# Sign conditions on the exchange and correlation energies

The exchange and correlation energies of Kohn–Sham theory are built from expectation values in two wave functions that have the same density. One minimises the sum of the kinetic and interaction energies, and the other minimises the kinetic energy alone. These two minimum properties fix the signs of the correlation energy and of its kinetic and potential parts. The determinantal form of the second wave function, together with the Cauchy–Schwarz inequality, bounds the exchange energy from both sides.

## Premises and definitions

Consider $N\ge1$ electrons with coordinates $x=(\mathbf r,\sigma)$, where $\int dx$ includes the sum over the spin $\sigma$. All wave functions are normalised and antisymmetric, and $\Psi'\to n$ means that $\Psi'$ has the density $n(\mathbf r)$. The Hamiltonian is

$$\hat H=\hat T+\hat V_{ee}+\sum_{k}v(\mathbf r_k),\qquad \hat V_{ee}=\sum_{k<l}w(\mathbf r_k,\mathbf r_l). \tag{1}$$

In the continuum we use Hartree atomic units, with $\hat T=-\tfrac12\sum_k\nabla_k^2$ and the Coulomb interaction $w=1/|\mathbf r-\mathbf r'|$. On a lattice, $\mathbf r$ labels the sites, integrals become sums, and $\hat T$ is a hopping operator. The derivation covers both cases and rests on three premises.

**Premise 1.** The interaction is symmetric, independent of spin and non-negative: $w(\mathbf r,\mathbf r')=w(\mathbf r',\mathbf r)\ge0$.

**Premise 2.** For the density $n$ under study, the two constrained searches

$$F[n]=\min_{\Psi'\to n}\langle\Psi'|\hat T+\hat V_{ee}|\Psi'\rangle,\qquad T_s[n]=\min_{\Psi'\to n}\langle\Psi'|\hat T|\Psi'\rangle \tag{2}$$

attain their minima, and the energies defined below are finite. Both searches run over all antisymmetric wave functions of density $n$. A minimiser of the first is called $\Psi$.

**Premise 3.** The second minimum is attained by a single Slater determinant $\Phi$, the Kohn–Sham determinant, whose orthonormal orbitals each have spin up or spin down.

Premise 3 is met when $n$ is the density of such a determinant that is a ground state of $\hat T+\sum_k v_s(\mathbf r_k)$ for some potential $v_s$. Indeed, every $\Psi'\to n$ has the same potential energy $\int v_s n\,d\mathbf r$, so the Rayleigh–Ritz principle reduces to $\langle\Phi|\hat T|\Phi\rangle\le\langle\Psi'|\hat T|\Psi'\rangle$. By the same argument, a ground state of $\hat H$ is a minimiser of the first search for its own density, and its energy is $F[n]+\int vn\,d\mathbf r$. If a search has several minimisers, we fix one choice of $\Psi$ and $\Phi$; the results hold for each choice.

Write $T=\langle\Psi|\hat T|\Psi\rangle$ and $V_{ee}=\langle\Psi|\hat V_{ee}|\Psi\rangle$, so that $F=T+V_{ee}$. The Hartree energy is

$$U_H[n]=\frac12\iint w(\mathbf r,\mathbf r')\,n(\mathbf r)\,n(\mathbf r')\,d\mathbf r\,d\mathbf r', \tag{3}$$

and $U_H$ without an argument means $U_H[n]$. The plain letter $U$ is reserved for the on-site repulsion of the Hubbard model. The exchange and correlation energies are defined by

$$E_x=\langle\Phi|\hat V_{ee}|\Phi\rangle-U_H,\qquad E_c=F-T_s-U_H-E_x, \tag{4}$$

and the kinetic and potential parts of the correlation energy by

$$T_c=T-T_s,\qquad U_c=V_{ee}-U_H-E_x. \tag{5}$$

Adding the two parts and using $F=T+V_{ee}$ gives

$$E_c=T_c+U_c. \tag{6}$$

## Bounds on the exchange energy

### Exchange in terms of the density matrix

Let $\Phi=(N!)^{-1/2}\det[\chi_k(x_l)]$, with spin orbitals $\chi_k$, and take $N\ge2$ first. Since $|\Phi|^2$ is symmetric in the electron coordinates, the $N(N-1)/2$ terms of $\hat V_{ee}$ have equal expectation values. Hence

$$\langle\Phi|\hat V_{ee}|\Phi\rangle=\frac12\iint w(\mathbf r,\mathbf r')\,P(x,x')\,dx\,dx', \tag{7}$$

where the pair density is

$$P(x,x')=N(N-1)\int|\Phi(x,x',x_3,\dots,x_N)|^2\,dx_3\cdots dx_N.$$

Expand $\Phi$ and $\Phi^*$ as sums over permutations. By orthonormality, a product of two terms integrates to zero unless both place the same orbital at each of $x_3,\dots,x_N$. The two remaining orbitals, $k$ and $l$, then occupy $x$ and $x'$ either in the same order in both factors, with a plus sign, or in opposite orders, with a minus sign. Each ordered pair $(k,l)$ occurs $(N-2)!$ times, and the numerical factors combine to $N(N-1)(N-2)!/N!=1$. Therefore

$$P(x,x')=\sum_{k,l}\Big[|\chi_k(x)|^2|\chi_l(x')|^2-\chi_k(x)\chi_k^*(x')\,\chi_l^*(x)\chi_l(x')\Big]. \tag{8}$$

The terms with $k=l$ vanish and have been included in the sum. For $N=1$ the sum is zero, as is $\hat V_{ee}$, so Eqs. (7) and (8) cover that case too.

By Premise 3, the determinant contains $N_\sigma$ spatial orbitals $\varphi_{k\sigma}$ of spin $\sigma$. Its one-particle density matrix and its spin densities are

$$\gamma_\sigma(\mathbf r,\mathbf r')=\sum_{k=1}^{N_\sigma}\varphi_{k\sigma}(\mathbf r)\varphi_{k\sigma}^*(\mathbf r'),\qquad n_\sigma(\mathbf r)=\gamma_\sigma(\mathbf r,\mathbf r), \tag{9}$$

with $n_\uparrow+n_\downarrow=n$. In these terms Eq. (8) reads

$$P(x,x')=n_\sigma(\mathbf r)\,n_{\sigma'}(\mathbf r')-\delta_{\sigma\sigma'}|\gamma_\sigma(\mathbf r,\mathbf r')|^2.$$

Inserted in Eq. (7) and summed over both spins, the first term gives $U_H$. By definition (4), the second term is the exchange energy:

$$E_x=-\frac12\sum_\sigma\iint w(\mathbf r,\mathbf r')\,|\gamma_\sigma(\mathbf r,\mathbf r')|^2\,d\mathbf r\,d\mathbf r'. \tag{10}$$

The integrand is non-negative by Premise 1, so $E_x\le0$.

### The Cauchy–Schwarz bound

At fixed $\mathbf r$, the orbital values $\varphi_{k\sigma}(\mathbf r)$ form a vector with $N_\sigma$ components and squared length $n_\sigma(\mathbf r)$. The density matrix is the scalar product of the vectors at $\mathbf r$ and $\mathbf r'$. These vectors obey Lagrange's identity,

$$n_\sigma(\mathbf r)n_\sigma(\mathbf r')-|\gamma_\sigma(\mathbf r,\mathbf r')|^2=\frac12\sum_{k,l}\big|\varphi_{k\sigma}(\mathbf r)\varphi_{l\sigma}(\mathbf r')-\varphi_{l\sigma}(\mathbf r)\varphi_{k\sigma}(\mathbf r')\big|^2. \tag{11}$$

To verify it, expand the squared modulus on the right. Each of the two direct terms sums to $n_\sigma(\mathbf r)n_\sigma(\mathbf r')$, and each of the two cross terms sums to $-|\gamma_\sigma|^2$. Since the right side is non-negative, we obtain the Cauchy–Schwarz inequality for the density matrix,

$$|\gamma_\sigma(\mathbf r,\mathbf r')|^2\le n_\sigma(\mathbf r)\,n_\sigma(\mathbf r').$$

Multiplication by $-w/2$ reverses this inequality. Integrating and summing over spin then gives $E_x\ge-U_H[n_\uparrow]-U_H[n_\downarrow]$. To compare this bound with the full Hartree energy, substitute $n=n_\uparrow+n_\downarrow$ in Eq. (3) and use the symmetry of $w$:

$$U_H=U_H[n_\uparrow]+U_H[n_\downarrow]+\iint w(\mathbf r,\mathbf r')\,n_\uparrow(\mathbf r)\,n_\downarrow(\mathbf r')\,d\mathbf r\,d\mathbf r'. \tag{12}$$

The last term is non-negative, and so

$$\boxed{-U_H\le-U_H[n_\uparrow]-U_H[n_\downarrow]\le E_x\le0.} \tag{13}$$

For a spin-unpolarised determinant, $n_\uparrow=n_\downarrow=n/2$. The Hartree energy is quadratic in the density, so $U_H[n/2]=U_H/4$, and the lower bound becomes $E_x\ge-U_H/2$. For two electrons of opposite spin in one spatial orbital, the right side of Eq. (11) vanishes and $E_x=-U_H/2$.

### Cases of equality

Suppose that $w$ is strictly positive, as the Coulomb interaction is. Orthonormality gives $\iint|\gamma_\sigma|^2\,d\mathbf r\,d\mathbf r'=N_\sigma$, so the density matrix cannot vanish for both spins, and Eq. (10) gives $E_x<0$.

The non-negative left side of Eq. (11) integrates to $N_\sigma(N_\sigma-1)$. The middle inequality of Eq. (13) is therefore an equality if and only if each spin holds at most one electron. The last term of Eq. (12) vanishes if and only if one spin holds no electron. Both conditions together require $N=1$. Thus $E_x=-U_H$ for one electron, and $E_x>-U_H$ for two or more.

## Signs of the correlation components

The wave functions $\Psi$ and $\Phi$ have the same density, so each is an admissible trial function in the search that defines the other.

First use $\Phi$ as a trial function for $F$:

$$F\le\langle\Phi|\hat T+\hat V_{ee}|\Phi\rangle=T_s+U_H+E_x.$$

By definition (4), this is

$$E_c\le0. \tag{14}$$

Next use $\Psi$ as a trial function for $T_s$. This is allowed because the second search in Eq. (2) includes wave functions that are not determinants. It gives $T_s\le\langle\Psi|\hat T|\Psi\rangle=T$, that is,

$$T_c\ge0. \tag{15}$$

The remaining conditions follow from Eq. (6). Since $T_c\ge0$, we have $U_c=E_c-T_c\le E_c$. Since $E_c\le0$, we have $T_c=E_c-U_c\le-U_c$. Collecting these results,

$$\boxed{U_c\le E_c\le0,\qquad 0\le T_c\le-U_c.} \tag{16}$$

In passing from $\Phi$ to $\Psi$ at fixed density, the kinetic energy cannot fall, and the interaction energy falls by at least as much as the kinetic energy rises. If each search has a unique minimiser up to a phase, there are two possibilities. Either $\Psi$ and $\Phi$ are the same state and $E_c=T_c=U_c=0$, or they differ and every inequality in Eq. (16) is strict.

The proof of Eq. (16) did not use the sign of $w$. That sign supplies a further bound: Premise 1 implies $V_{ee}\ge0$, so Eq. (5) gives $U_c\ge-(U_H+E_x)$. Adding $E_x$ throughout, and writing $E_{xc}=E_x+E_c$, we obtain a single chain:

$$-U_H\le E_x+U_c\le E_{xc}\le E_x\le0. \tag{17}$$

For one electron $E_x=-U_H$, so the first four members coincide and $U_c=E_c=T_c=0$.

## Dependence on the interaction strength

The same pair of comparisons orders systems of different interaction strength. Replace $\hat V_{ee}$ by $\lambda\hat V_{ee}$ with $\lambda\ge0$, hold the density fixed, and suppose that the search has a minimiser $\Psi_\lambda$ for each $\lambda$ considered, with $\Psi_0=\Phi$. Let $T_\lambda$ and $V_\lambda$ be the expectation values of $\hat T$ and $\hat V_{ee}$ in $\Psi_\lambda$. For $\mu>\lambda$, using each minimiser as a trial function in the other search gives

$$T_\lambda+\lambda V_\lambda\le T_\mu+\lambda V_\mu,\qquad T_\mu+\mu V_\mu\le T_\lambda+\mu V_\lambda.$$

These two inequalities combine to

$$\lambda\,(V_\lambda-V_\mu)\le T_\mu-T_\lambda\le\mu\,(V_\lambda-V_\mu). \tag{18}$$

The outer members require $(\mu-\lambda)(V_\lambda-V_\mu)\ge0$, so $V_\mu\le V_\lambda$. The left inequality then gives $T_\mu\ge T_\lambda$. Hence $T_c(\lambda)=T_\lambda-T_0$ is non-decreasing in $\lambda$. The potential part $U_c(\lambda)=\lambda(V_\lambda-V_0)$ is non-increasing, because $\lambda$ and $V_0-V_\lambda$ are both non-negative and non-decreasing. For their sum, the trial function $\Psi_\lambda$ and the inequality $V_\lambda\le V_0$ give

$$E_c(\mu)\le T_\lambda-T_0+\mu\,(V_\lambda-V_0)\le E_c(\lambda).$$

At fixed density, none of the three correlation energies can decrease in magnitude as the repulsion grows.

## The Hubbard dimer

### Model

Place two electrons on two sites, labelled 1 and 2. Each electron hops between the sites with amplitude $-t$, where $t>0$. The interaction is $w(i,j)=U\delta_{ij}$ with $U>0$, which satisfies Premise 1. The site potentials are $v_1=-\Delta/2$ and $v_2=\Delta/2$. We write the occupations as $n_1=1+d$ and $n_2=1-d$, with $0\le d<1$, so the potential energy is $-\Delta\,d$.

Let $|i,j\rangle$ be the spatial state with the first electron on site $i$ and the second on site $j$. The three spin singlets have the spatial parts $|1,1\rangle$, $(|1,2\rangle+|2,1\rangle)/\sqrt2$ and $|2,2\rangle$. In this basis

$$H=\begin{pmatrix}U-\Delta&-\sqrt2\,t&0\\-\sqrt2\,t&0&-\sqrt2\,t\\0&-\sqrt2\,t&U+\Delta\end{pmatrix}. \tag{19}$$

The three triplets have the spatial part $(|1,2\rangle-|2,1\rangle)/\sqrt2$. They have one electron on each site and are annihilated by both $\hat T$ and $\hat V_{ee}$.

### The constrained search

A general trial state has singlet amplitudes $a,b,c$, in the order of the basis, and a triplet part of weight $1-|a|^2-|b|^2-|c|^2$. Its density and energies are given by

$$d=|a|^2-|c|^2,\qquad\langle\hat V_{ee}\rangle=U\big(|a|^2+|c|^2\big),\qquad\langle\hat T\rangle=-2\sqrt2\,t\,\mathrm{Re}\big[b^*(a+c)\big].$$

Fixing $|a|$ and $|c|$ fixes the density and the interaction energy. The kinetic energy is then lowest when the triplet weight is zero and $a,b,c$ share one phase. Both searches can therefore be restricted to singlets with real, non-negative amplitudes.

Introduce $s=(a+c)^2$. The density constraint gives $a-c=d/\sqrt s$, so $a^2+c^2=(s+d^2/s)/2$. Normalisation then gives $2sb^2=1-d^2-(1-s)^2$. The kinetic and interaction energies of the trial state become

$$\mathcal T(s)=-2t\sqrt{1-d^2-(1-s)^2},\qquad\mathcal V(s)=\frac U2\Big(s+\frac{d^2}{s}\Big). \tag{20}$$

The conditions $c\ge0$ and $b^2\ge0$ confine $s$ to $d\le s\le1+\sqrt{1-d^2}$; for $d=0$ the term $d^2/s$ is read as zero. Both functions are continuous on this closed interval, so the minima required by Premise 2 exist.

The kinetic energy is lowest at $s=1$, where $a=(1+d)/2$, $c=(1-d)/2$ and $b=\sqrt{(1-d^2)/2}$. These are the amplitudes of the determinant with both electrons in the orbital $\varphi(i)=\sqrt{n_i/2}$, so Premise 3 holds. With $U_H=U(n_1^2+n_2^2)/2$ and $E_x=\mathcal V(1)-U_H$, we find

$$T_s=-2t\sqrt{1-d^2},\qquad U_H=U(1+d^2),\qquad E_x=-\frac U2(1+d^2). \tag{21}$$

The exchange energy equals $-U_H/2$, as derived above for one doubly occupied orbital.

The interacting search minimises $\mathcal T+\mathcal V$. The graph of $\mathcal T$ is the lower arc of an ellipse and $\mathcal V$ is convex, so the sum is strictly convex. Its derivative is

$$\mathcal T'(s)+\mathcal V'(s)=-\frac{2t\,(1-s)}{\sqrt{1-d^2-(1-s)^2}}+\frac U2\Big(1-\frac{d^2}{s^2}\Big). \tag{22}$$

This is negative as $s$ approaches $d$ from above and positive at $s=1$. The minimiser is therefore the unique zero $s_*$ of Eq. (22), and $d<s_*<1$. Subtracting the values of Eq. (20) at $s=1$ from those at $s_*$ gives

$$T_c=2t\Big[\sqrt{1-d^2}-\sqrt{1-d^2-(1-s_*)^2}\Big],\qquad U_c=-\frac U2(1-s_*)\Big(1-\frac{d^2}{s_*}\Big). \tag{23}$$

Here $T_c>0$ because $s_*\ne1$, and $U_c<0$ because $d^2<s_*<1$. Their sum $E_c$ is negative because the strictly convex function $\mathcal T+\mathcal V$ is lower at its minimiser than at $s=1$.

The detuning $\Delta$ that produces this density follows from making $\mathcal T+\mathcal V-\Delta\,d$ stationary with respect to $d$ as well:

$$\Delta=\frac{2t\,d}{\sqrt{1-d^2-(1-s_*)^2}}+\frac{U d}{s_*}. \tag{24}$$

At this detuning the minimiser is an eigenvector of the matrix (19) with positive components. The off-diagonal elements of that matrix are non-positive and connect all three basis states, so by the Perron–Frobenius theorem this eigenvector is the lowest singlet. Its energy lies below the central diagonal element, zero, which is also the triplet energy. It is thus the ground state.

### Equal occupations

For $d=0$, put $u=U/(4t)$. The zero of Eq. (22) satisfies $(1-s_*)/\sqrt{1-(1-s_*)^2}=u$, so $1-s_*=u/\sqrt{1+u^2}$. Equation (23) becomes

$$T_c=2t\Big(1-\frac1{\sqrt{1+u^2}}\Big),\qquad U_c=-\frac{2t\,u^2}{\sqrt{1+u^2}},\qquad E_c=2t\Big(1-\sqrt{1+u^2}\Big). \tag{25}$$

The fraction of the drop in interaction energy that is offset by the rise in kinetic energy is

$$\frac{T_c}{-U_c}=\frac1{1+\sqrt{1+u^2}}.$$

As $U/t\to0$ this fraction tends to $1/2$, and the leading terms are $T_c\simeq U^2/(16t)$, $U_c\simeq-U^2/(8t)$ and $E_c\simeq-U^2/(16t)$. As $U/t\to\infty$ at fixed $t$, the kinetic part tends to $2t$, while $E_c/U_c\to1$ and $-U_c/(U_H+E_x)\to1$. Consequently neither $|E_c|\le|U_c|$ nor $|U_c|\le U_H+E_x$ can be sharpened by a constant factor smaller than one under Premises 1–3.

## Numerical illustration

Take the dimer as a model of two electrons in a gate-defined semiconductor double quantum dot, with one orbital on each dot and the detuning set by the gates. We use an assumed hopping $t$ = 0.25 meV and the assumed ratios $U/t$ = 1, 4 and 16; the results belong to this model. The density is held at $d=0$ or at $d$ = 0.5. The first three rows of the table follow from Eqs. (21) and (25), and the last three from Eqs. (21) and (23), with $s_*$ found numerically from Eq. (22).

| $d$ | $U/t$ | $s_*$ | $U_H/t$ | $E_x/t$ | $U_c/t$ | $E_c/t$ | $T_c/t$ |
|---|---|---|---|---|---|---|---|
| 0 | 1 | 0.757 | 1.000 | -0.500 | -0.1213 | -0.0616 | 0.0597 |
| 0 | 4 | 0.293 | 4.000 | -2.000 | -1.4142 | -0.8284 | 0.5858 |
| 0 | 16 | 0.030 | 16.000 | -8.000 | -7.7611 | -6.2462 | 1.5149 |
| 0.5 | 1 | 0.859 | 1.250 | -0.625 | -0.0500 | -0.0269 | 0.0232 |
| 0.5 | 4 | 0.660 | 5.000 | -2.500 | -0.4222 | -0.2834 | 0.1389 |
| 0.5 | 16 | 0.544 | 20.000 | -10.000 | -1.9717 | -1.7120 | 0.2597 |

Every row satisfies $-U_H<E_x<0$, $U_c<E_c<0$ and $0<T_c<-U_c$, as well as $-U_H<E_x+U_c$. At each density the three correlation energies grow in magnitude with $U/t$, in agreement with the ordering derived from Eq. (18).

The ratio $U/t$ varies continuously in the figure, which shows $T_c$, $E_c$ and $U_c$ in units of $t$ with the density held at $d=0$ or at $d$ = 0.5. At both densities the three energies move monotonically away from zero and keep the order $U_c<E_c<0<T_c$. Each is smaller in magnitude for the unequal occupations than for the equal ones.

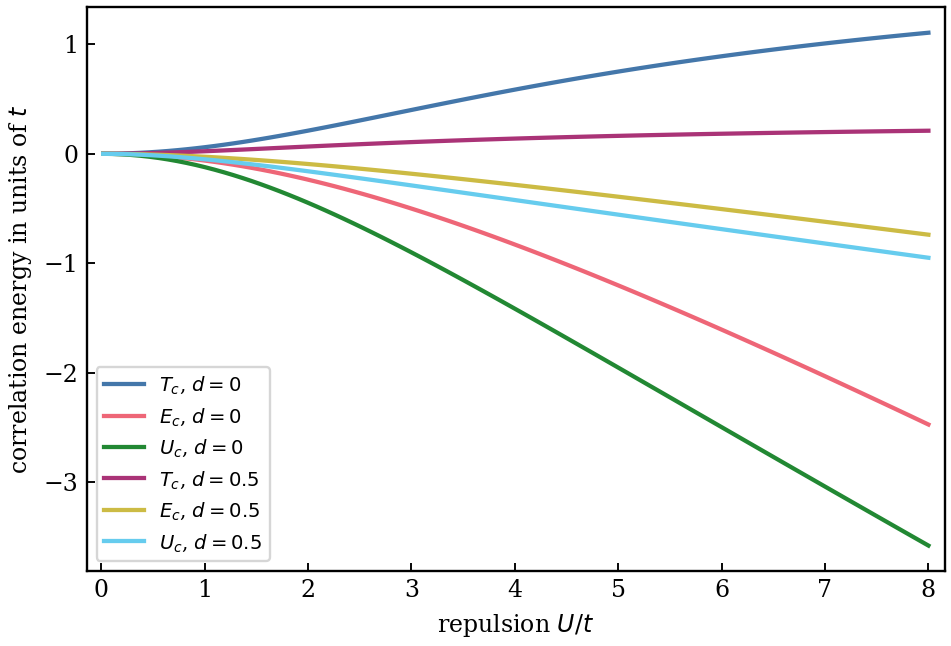

In the fifth row, $U$ = 1 meV, and Eq. (24) gives $\Delta$ = 1.07 meV. Diagonalising the matrix (19) at this detuning gives a ground-state energy of −0.414 meV, equal to $F-\Delta\,d$, and returns $d$ = 0.500. The interacting kinetic energy is $T$ = −0.398 meV and the Kohn–Sham value is $T_s$ = −0.433 meV. Correlation thus raises the kinetic energy by 0.0347 meV and lowers the interaction energy by 0.106 meV, leaving $E_c$ = −0.0708 meV.

Now switch off the repulsion while keeping the detuning fixed. The minimiser is then $s_*=1$, and Eq. (24) inverts to $d=\Delta/\sqrt{\Delta^2+4t^2}$, which equals 0.906. By Eq. (21), this non-interacting state has a kinetic energy of −0.211 meV, which lies above the interacting value $T$. At equal potential the repulsion therefore lowers the kinetic energy of this model, by 0.187 meV, whereas at equal density it raises it. The condition that $\Psi$ and $\Phi$ share one density cannot be dropped from the proof of $T_c\ge0$.